# Electronic thermal resistivity of a wiring metal: the lowest-order variational solution

Electron–phonon collisions relax a heat current in two ways: they turn the electron velocity, and they change the electron energy. A charge current is relaxed by the first way at lowest variational order. This problem derives the difference and evaluates the Lorenz ratio.

## Problem

A model metal stands in for a molybdenum line between 100 and 600 K. Its parameters are assumed, so the results belong to the model and not to molybdenum:

- one parabolic, isotropic band with one conduction electron per atom;
- longitudinal phonons with $\omega=cq$ up to the Debye wavevector $q_D$, and $\hbar\omega_D=k_B\theta$ with $\theta=$ 400 K;
- a squared electron–phonon matrix element proportional to $q$, without umklapp processes;
- coupling strength $\lambda=2\int_0^{\omega_D}\frac{d\omega}{\omega}\,\alpha^2_{\rm out}F=$ 0.8;
- plasma energy $\hbar\omega_p=$ 8 eV.

The phonons stay in equilibrium, and electron–phonon scattering is the sole scattering mechanism. Band and coupling properties are taken at the Fermi level. Heat carried by the lattice is not included.

**(a)** Derive the electronic thermal resistivity $W=1/\kappa$ from the trial function $\Phi=(E-\mu)v_x$.

**(b)** Find $\rho$, $W$, $\kappa$ and $L/L_0$ at 100, 200, 300 and 600 K, where $L=\kappa\rho/T$ and $L_0=\pi^2k_B^2/(3e^2)$.

**(c)** Find the limits of $L/L_0$ and $W$ at high and low temperature.

## Solution

### 1. Linearised equation

Let $\xi=E-\mu$, let $e>0$ be the elementary charge, and write

$$f=f_0+\phi\left(-\frac{\partial f_0}{\partial\xi}\right).$$

For an electrochemical field $\mathcal E$ and a gradient $\partial_xT$, the steady state obeys

$$C\phi=-\left(e\mathcal E+\frac{\xi}{T}\,\partial_xT\right)v_x\left(-\frac{\partial f_0}{\partial\xi}\right),\qquad
(C\phi)_k=\frac1{k_BT}\sum_{k'}P_{kk'}(\phi_k-\phi_{k'}).$$

Here $P_{kk'}$ is the equilibrium transition rate. With the Bose function $n$ and the matrix element $g$,

$$P_{kk'}=\frac{2\pi}{\hbar}|g|^2f_0(\xi)[1-f_0(\xi')]\,\big[n\,\delta(\xi'-\xi-\hbar\omega)+(n+1)\,\delta(\xi'-\xi+\hbar\omega)\big].$$

Detailed balance makes $P$ symmetric, so the quadratic form of $C$ is a sum of squares:

$$Q[\phi]=\sum_k\phi_k(C\phi)_k=\frac1{2k_BT}\sum_{kk'}P_{kk'}(\phi_k-\phi_{k'})^2\ge0 .$$

With properties taken at the Fermi level, $P$ is unchanged when $\xi$ and $\xi'$ both change sign. Functions even and odd in $\xi$ therefore do not mix. The heat problem has an odd solution, which carries no charge current, so $\mathcal E=0$ already satisfies the open-circuit condition.

### 2. Trial functions

Put $\phi=a\,v_x$ for the charge current and $\phi=b_h\,\xi v_x$ for the heat current. Multiply the equation by the same function and sum over states to fix the amplitude. With $V$ the volume and

$$S=\sum_kv_x^2\left(-\frac{\partial f_0}{\partial\xi}\right),\qquad
S_2=\sum_k\xi^2v_x^2\left(-\frac{\partial f_0}{\partial\xi}\right)=\frac{\pi^2}{3}(k_BT)^2S,$$

the two currents give

$$\rho=\frac{V\,Q[v_x]}{e^2S^2},\qquad W=\frac{V\,T\,Q[\xi v_x]}{S_2^2}.$$

By the Cauchy–Schwarz inequality for the non-negative form $Q$, each is an upper bound on the value from the full solution of the linearised equation. The ratio of two upper bounds is not itself a bound by this argument. Dividing the two results,

$$\frac{L_0TW}{\rho}=\frac{3}{\pi^2(k_BT)^2}\,\frac{Q[\xi v_x]}{Q[v_x]} .$$

### 3. Spectral functions

Let $N$ be the density of states per spin at the Fermi level for the whole sample. Define

$$\alpha_j^2F(\omega)=\frac1N\sum_{kk'}|g|^2\,w_j\,\delta(\xi_k)\,\delta(\xi_{k'})\,\delta(\hbar\omega-\hbar\omega_q),$$

where the sums run over one spin and the weights are

$$w_{\rm out}=\frac{v_x^2}{\langle v_x^2\rangle},\qquad w_{\rm in}=\frac{v_xv_x'}{\langle v_x^2\rangle},\qquad \alpha_{\rm tr}^2F=\alpha_{\rm out}^2F-\alpha_{\rm in}^2F .$$

For the charge current, $\tfrac12(v_x-v_x')^2$ averages to the weight of $\alpha^2_{\rm tr}F$. For the heat current,

$$\tfrac12(\xi v_x-\xi'v_x')^2\;\to\;\tfrac12(\xi^2+\xi'^2)\,\alpha^2_{\rm out}F-\xi\xi'\,\alpha^2_{\rm in}F .$$

Since $\xi'-\xi=\pm\hbar\omega$, we have $\xi\xi'=\tfrac12(\xi^2+\xi'^2)-\tfrac12(\hbar\omega)^2$. The right-hand side becomes

$$\tfrac12(\xi^2+\xi'^2)\,\alpha^2_{\rm tr}F+\tfrac12(\hbar\omega)^2\,\alpha^2_{\rm in}F .$$

### 4. Energy integrals

Emission is the reverse of absorption, and by detailed balance it contributes equally. Take absorption, $\xi'=\xi+\hbar\omega$, and use

$$f_0(\xi)[1-f_0(\xi')]=(n+1)[f_0(\xi)-f_0(\xi')].$$

Integration over $\xi$ gives $\hbar\omega(n+1)$. With the factor $n$ from the rate, the total weight is $\hbar\omega\,n(n+1)$.

Next, let $\bar\xi=(\xi+\xi')/2$. The difference $f_0(\xi)-f_0(\xi')$ is $-\partial f_0/\partial\xi$ integrated over a window of width $\hbar\omega$ centred at $\bar\xi$. The variances of the thermal peak and of the window add:

$$\langle\bar\xi^2\rangle=\frac{\pi^2}{3}(k_BT)^2+\frac{(\hbar\omega)^2}{12}.$$

Because $\tfrac12(\xi^2+\xi'^2)=\bar\xi^2+\tfrac14(\hbar\omega)^2$,

$$\left\langle\tfrac12(\xi^2+\xi'^2)\right\rangle=\frac{\pi^2(k_BT)^2+(\hbar\omega)^2}{3}.$$

Set $x=\hbar\omega/(2k_BT)$, so that $(\hbar\omega)^2=4x^2(k_BT)^2$. After multiplication by $3/[\pi^2(k_BT)^2]$, the heat-current weight is

$$\left(1+\frac{4x^2}{\pi^2}\right)\alpha^2_{\rm tr}F+\frac{6x^2}{\pi^2}\alpha^2_{\rm in}F
=\alpha^2_{\rm tr}F+\frac{4x^2}{\pi^2}\alpha^2_{\rm out}F+\frac{2x^2}{\pi^2}\alpha^2_{\rm in}F .$$

For the prefactor use $n(n+1)=1/(4\sinh^2x)$, $S=2N\langle v_x^2\rangle$ and $\varepsilon_0\omega_p^2=2e^2N\langle v_x^2\rangle/V$. Then

$$\rho=\frac{4\pi k_BT}{\hbar\varepsilon_0\omega_p^2}\int_0^\infty\frac{d\omega}{\omega}\,\frac{x^2}{\sinh^2x}\,\alpha^2_{\rm tr}F,$$

$$\boxed{L_0TW=\frac{4\pi k_BT}{\hbar\varepsilon_0\omega_p^2}\int_0^\infty\frac{d\omega}{\omega}\,\frac{x^2}{\sinh^2x}\left[\alpha^2_{\rm tr}F+\frac{4x^2}{\pi^2}\alpha^2_{\rm out}F+\frac{2x^2}{\pi^2}\alpha^2_{\rm in}F\right]}$$

This answers (a). For pure forward scattering $\alpha^2_{\rm in}F=\alpha^2_{\rm out}F$, so $\alpha^2_{\rm tr}F=0$. The charge current then does not decay, while the heat current still does, with weight $(6x^2/\pi^2)\,\alpha^2_{\rm out}F$.

### 5. Spectra of the model

On a spherical Fermi surface, scattering through the angle $\vartheta$ needs $q^2=2k_F^2(1-\cos\vartheta)$. Hence $|d\cos\vartheta|=q\,dq/k_F^2$. With the squared matrix element proportional to $q$, $\alpha^2_{\rm out}F\propto q^2$. The orientation average of $v_xv_x'/\langle v_x^2\rangle$ is $\cos\vartheta=1-q^2/(2k_F^2)$. With $u=\omega/\omega_D=q/q_D$ and $b=q_D^2/(2k_F^2)$,

$$\alpha^2_{\rm out}F=\lambda u^2,\qquad \alpha^2_{\rm in}F=\lambda u^2(1-bu^2),\qquad \alpha^2_{\rm tr}F=\lambda b\,u^4 .$$

For atomic density $n_a$ and one electron per atom, $q_D^3=6\pi^2n_a$ and $k_F^3=3\pi^2n_a$. So $q_D/k_F=2^{1/3}$ and $b=$ 0.794. As $q_D<2k_F$, the Fermi sphere allows every phonon wavevector of the model.

Let $y=2x=\hbar\omega/(k_BT)$ and

$$J_m=\int_0^{\theta/T}\frac{y^m\,dy}{4\sinh^2(y/2)} .$$

The integrals reduce to

$$\rho=\frac{4\pi k_BT}{\hbar\varepsilon_0\omega_p^2}\,\lambda b\left(\frac T\theta\right)^4J_5,\qquad
\frac{L_0}{L}=\frac{L_0TW}{\rho}=1+\frac{3}{2\pi^2b}\left(\frac\theta T\right)^2-\frac{J_7}{2\pi^2J_5}.$$

### 6. Numbers

At 100 K, $\theta/T=$ 4.00, $J_5=$ 29.5 and $J_7=$ 282. Therefore

- $\omega_p=$ 1.22 × 10¹⁶ s⁻¹, and $4\pi k_BT/(\hbar\varepsilon_0\omega_p^2)=$ 1.26 × 10⁻⁷ Ω m;
- $\lambda b(T/\theta)^4J_5=$ 0.0731, so $\rho=$ 9.20 × 10⁻⁹ Ω m;
- $L_0/L=1+$ 3.06 $-$ 0.484 $=$ 3.58;
- with $L_0=$ 2.44 × 10⁻⁸ V² K⁻², $W=(L_0/L)\,\rho/(L_0T)=$ 0.0135 m K/W.

The same steps at the other temperatures complete (b):

| $T$ (K) | $\rho$ (Ω m) | $L/L_0$ | $W$ (m K/W) | $\kappa$ (W/(m K)) |
|---|---|---|---|---|
| 100 | 9.20 × 10⁻⁹ | 0.279 | 0.0135 | 74.2 |
| 200 | 3.22 × 10⁻⁸ | 0.612 | 0.0108 | 92.7 |
| 300 | 5.44 × 10⁻⁸ | 0.781 | 0.00950 | 105 |
| 600 | 1.17 × 10⁻⁷ | 0.934 | 0.00853 | 117 |

Using $L_0T/\rho$ for $\kappa$ at 100 K would overestimate the model's value by the factor 3.58. At 600 K the factor is 1.07.

### 7. Limits

**High temperature, $T\gg\theta$.** Here $4\sinh^2(y/2)\to y^2$, so $J_5\to(\theta/T)^4/4$ and $J_7\to(\theta/T)^6/6$. Thus

$$\frac{L_0}{L}\to1+\left(\frac{3}{2\pi^2b}-\frac1{3\pi^2}\right)\left(\frac\theta T\right)^2\to1 .$$

Since $\rho\propto T$ in this limit, $W$ tends to a constant.

**Low temperature, $T\ll\theta$.** The upper limit of the integrals goes to infinity, where $J_5=5!\,\zeta(5)$ and $J_7=7!\,\zeta(7)$. Then $\rho\propto T^5$, and the term in $(\theta/T)^2$ dominates $L_0/L$:

$$\frac{L}{L_0}\to\frac{2\pi^2b}{3}\left(\frac T\theta\right)^2,\qquad W=\frac{\rho}{LT}\propto\frac{T^5}{T^2\,T}=T^2 .$$

The powers in $\rho\propto T^5$ and $TW\propto T^3$ differ by two because small-angle scattering suppresses $\alpha^2_{\rm tr}F$ by an extra factor $\omega^2$, whereas the inelastic terms keep the full $\alpha^2_{\rm out}F$ and $\alpha^2_{\rm in}F$.

In the table $W$ falls as $T$ rises, yet it vanishes as $T^2$ for $T\to0$. The model's $W(T)$ therefore has a maximum below 600 K.

Where does this maximum lie, and would $\rho/(L_0T)$ show it? The plot compares $W$ with $\rho/(L_0T)$ as functions of temperature, for $\theta=$ 400 K, $\lambda=$ 0.8 and $\hbar\omega_p=$ 8 eV. $W$ peaks just below 100 K, whereas $\rho/(L_0T)$ rises steadily and has no maximum; the gap between them is the contribution of the inelastic terms, and it narrows towards high temperature.

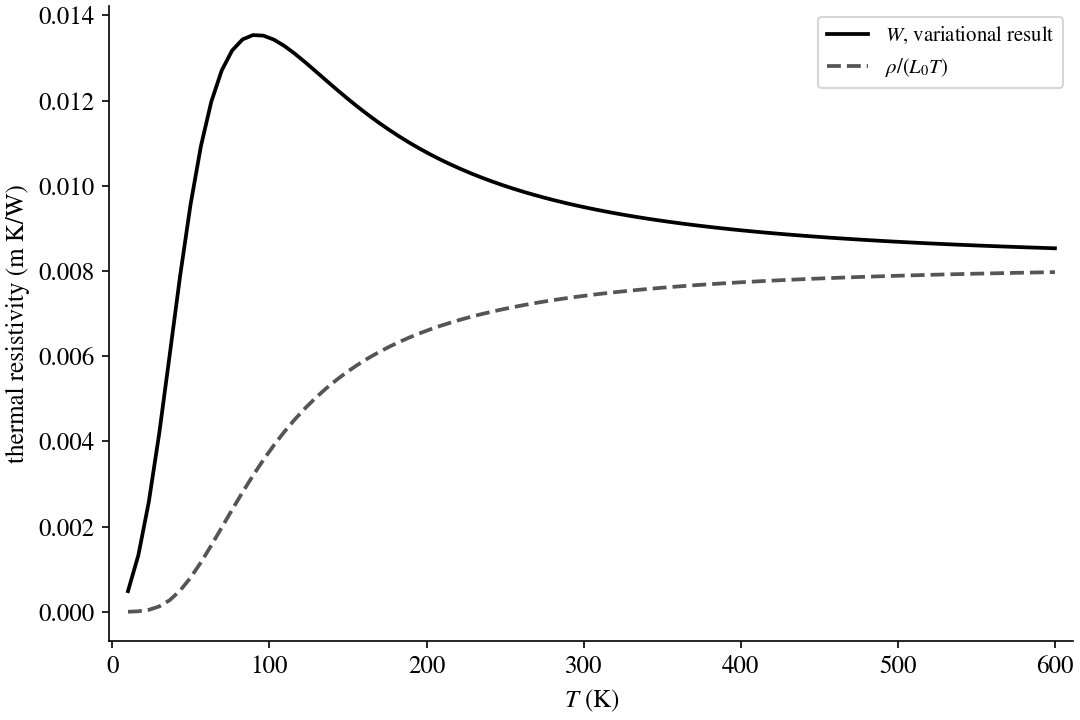

